Two metal atoms share a bridging group. Each metal offers one orbital, $a$ or $b$, and the bridge offers one orbital $x$, which couples equally to both. Four electrons fill the two lowest molecular orbitals. What happens to their energy as a direct coupling $t<0$ between the metals is strengthened?

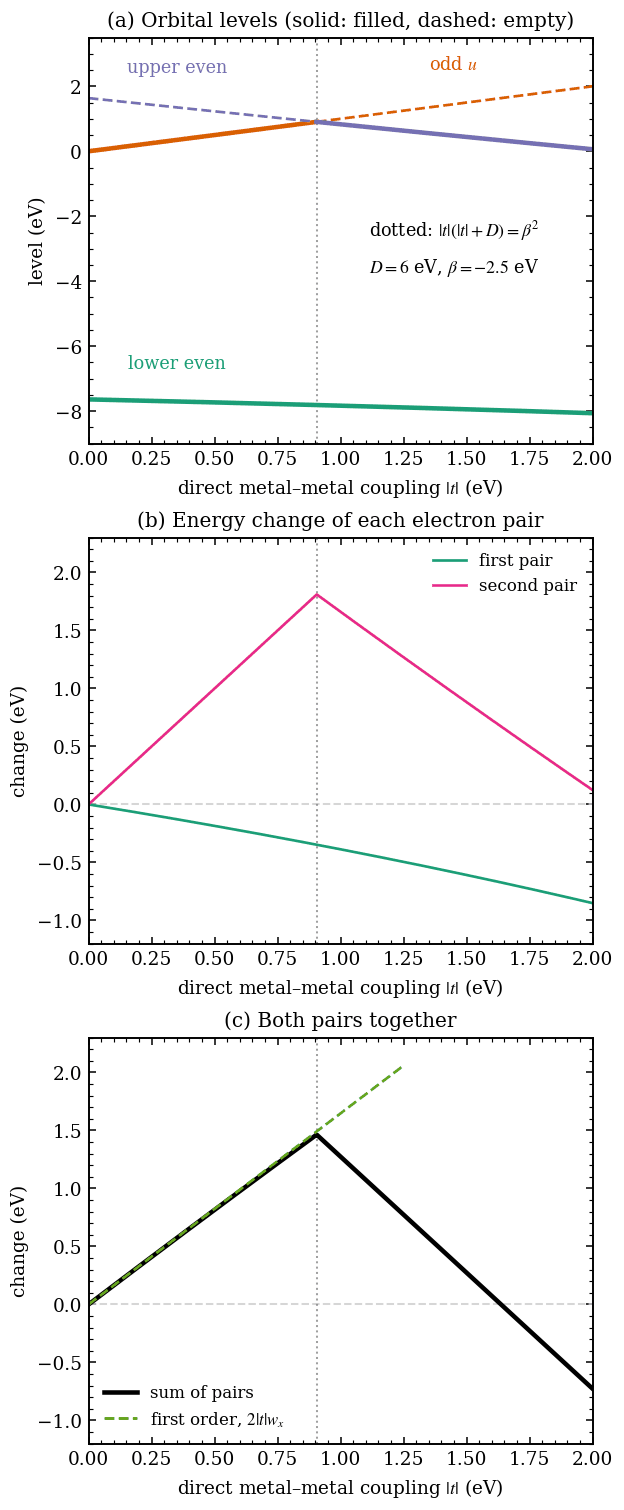

Start with the slopes in panel (a). In an even orbital, $a$ and $b$ have the same sign, so direct coupling lowers the level. In the odd orbital $u=(a-b)/\sqrt2$ they have opposite signs, and the level rises. The lower even level is nearly flat because that orbital lies mostly on the bridge: it has little metal character for the coupling to act on.

Panel (b) turns levels into energies of electron pairs. Up to the dotted line, the second pair occupies $u$ and climbs by 2 eV for each eV of coupling, while the first pair recovers only a small part of this. At the dotted line, the second pair moves to the upper even orbital, and its curve turns down.

Panel (c) adds the pairs, and its slope has a name. Define the metal–metal **bond order** as

$$P=2\sum_{\rm occ}c_ac_b,$$

where $c_a$ and $c_b$ are the metal coefficients of each filled orbital. The energy then obeys

$$\frac{dE}{d|t|}=-2P .$$

A rising line means a negative bond order: the filled orbitals are, on balance, antibonding between the metals. The black line climbs to about 1.45 eV over the first 0.9 eV, a slope of 1.6, so $P\approx-0.8$. The dashed line keeps the initial slope, set by the bridge weight $w_x$ of the lowest orbital. It follows the energy closely until the filling changes, and then fails at once.

Now measure the slope of the black line beyond the peak. It gives $P=+1$, and the line is perfectly straight, although both curves beneath it in (b) bend slightly. The two filled orbitals are now the two even ones. However they share $x$ and $s=(a+b)/\sqrt2$ between them, together they contain all of $s$, which contributes $2\times\tfrac12=1$. The mixing with the bridge has dropped out of the bond order.

This straight line also explains where the energy returns to its starting value. Moving a pair from $u$ to the upper even orbital at $t=0$ would cost twice the gap between them; coupling then repays $2|t|$. The zero crossing in (c) must therefore equal the height at which the upper even level starts in (a). Check it on the axes.

These are orbital energies for a model with fixed geometry and independent electrons. Repulsion between electrons can bring in a triplet ground state before the crossing, so the sharp switch from one filled orbital to the other belongs to the model.